Emission from a gate-swept dot: a wrong attempt and its repair

Setup. I model an InAs nanowire dot as one Breit–Wigner level ε of width Γ for noninteracting spinless electrons, coupled equally to single-channel leads 1 and 2 with a common Fermi function f and chemical potential μ. A bypass of transmission sin²θ, with 0 ≤ θ ≤ π/2, closes a loop of area A, in which a field B gives the phase φ = eBA/ħ. Waves go as exp(−iEt/ħ), S_ab takes incoming b to outgoing a, and I work to first order in the sweep rate. With σx the Pauli matrix, my model is

S = U² − i u v†/D,  D = E − ε + iΓ/2,
u = Uw,  v = U†w,  U = exp(−iθσx/2),
w = √(Γ/2) (exp(iφ/2), exp(−iφ/2))ᵀ.

Setting κ = sin θ sin φ, I find

|u₁|² = |v₂|² = Γ(1 − κ)/2,
|u₂|² = |v₁|² = Γ(1 + κ)/2.

S is unitary, Sv = (D*/D)u, and S′ = ∂S/∂ε = −i u v†/D². I write ⟨…⟩ for ∫dE (−∂f/∂E)(…) and ρ = Γ/(2π|D|²) for the level's density of states.

The attempt (wrong). For the number of electrons emitted into lead 1, I write

dN₁ = −(dε/2π) ⟨Σ_a Im(S′_a1 S_a1*)⟩.  (1, wrong)

The sum is Im(S†S′)₁₁, and S†S′ = −i v v†/|D|², so

dN₁ = ½(1 + κ)⟨ρ⟩ dε.  (2, wrong)

The symptom. At θ = φ = π/2, κ = 1 and u₁ = 0. The first row of S is then independent of ε: everything leaving through lead 1 has bypassed the dot, so the gate cannot change that lead's current. Yet ∫ρ dε = 1, so (2) sends a whole electron there as the level rises from far below μ to far above.

The faulty line. Line (1) fixes the incoming index and sums over the outgoing one. That gives the injectivity, the part of the dot's density of states fed from lead 1. Emission requires fixing the outgoing index.

The mended derivation. A slowly changing parameter X shifts the energy of the wave scattered from b to a by ΔE_ab = −ħ d(arg S_ab)/dt. Incoming channels are uncorrelated, and unitarity makes the weights feeding channel a sum to one, so its outgoing occupation is

Σ_b |S_ab|² f(E − ΔE_ab) = f − ħ(−∂f/∂E) Σ_b Im((dS_ab/dt) S_ab*).

The net outward particle current is the excess over f, integrated with dE/(2πħ). Summing over the channels of lead α gives the Büttiker–Thomas–Prêtre emissivity formula,

dN_α = −(dX/2π) ⟨Σ_(a∈α) Σ_b Im((∂S_ab/∂X) S_ab*)⟩.  (3)

For X = ε, I have S′S† = −i u u†/|D|², hence

dN₁ = ½(1 − κ)⟨ρ⟩ dε,  dN₂ = ½(1 + κ)⟨ρ⟩ dε.  (4)

Now dN₁ vanishes at κ = 1. Since det S = D*/D, the sum over leads is

−⟨d ln det S⟩/(2πi) = ⟨ρ⟩ dε,

the scatterer's loss of Friedel charge. The wrong formula gives the same total, because tr(S†S′) = tr(S′S†). Moreover S(−φ) = S(φ)ᵀ, so (1) is the emission at reversed field. Neither the sum rule nor a zero-field check could have exposed my slip.

Size of the error. I assume Γ = 0.2 meV, sin²θ = 0.25, A = 20000 nm² and a lever arm η = 0.1, with dε = −eη dV for gate voltage V. At B = 0.03 T, κ = 0.395. At zero temperature I lower the gate by 20 mV, raising the level from μ − Δ to μ + Δ, with Δ = 1 meV. The model dot loses

(2/π) arctan(2Δ/Γ) = 0.937 electrons.

Lead 1 receives 0.283 by (4), against 0.653 by the wrong (2). The relative excess is 2κ/(1 − κ) = 131%, independent of temperature and sweep range because ⟨ρ⟩ cancels. My attempt swapped the two leads' shares.

The plot below shows the number N₁ emitted into lead 1 against the bypass transmission, for the same Γ and zero-temperature sweep but with the field set to φ = π/2, so that κ = sin θ. With the bypass closed, the correct (4) and the wrong (2) agree, each giving lead 1 half of the 0.937 electrons that the dot loses. As the bypass opens, (4) falls to zero while (2) rises to the full total, which is the symptom I found at κ = 1.

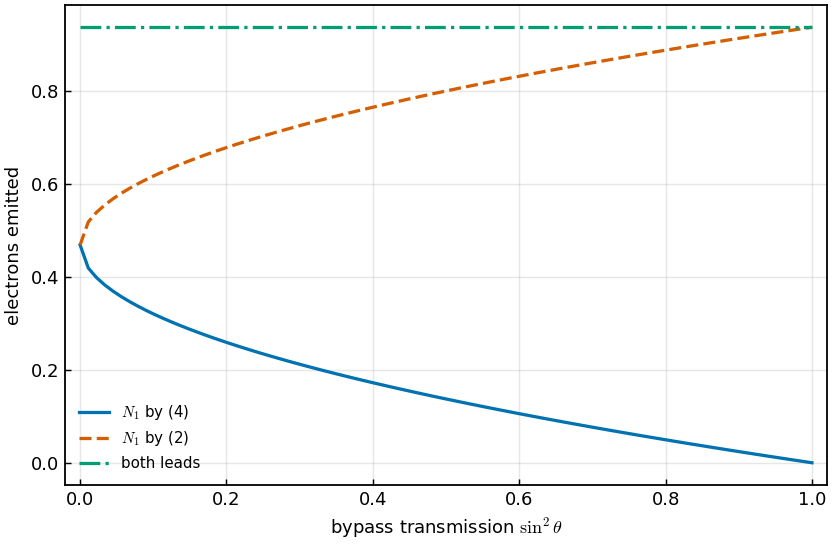

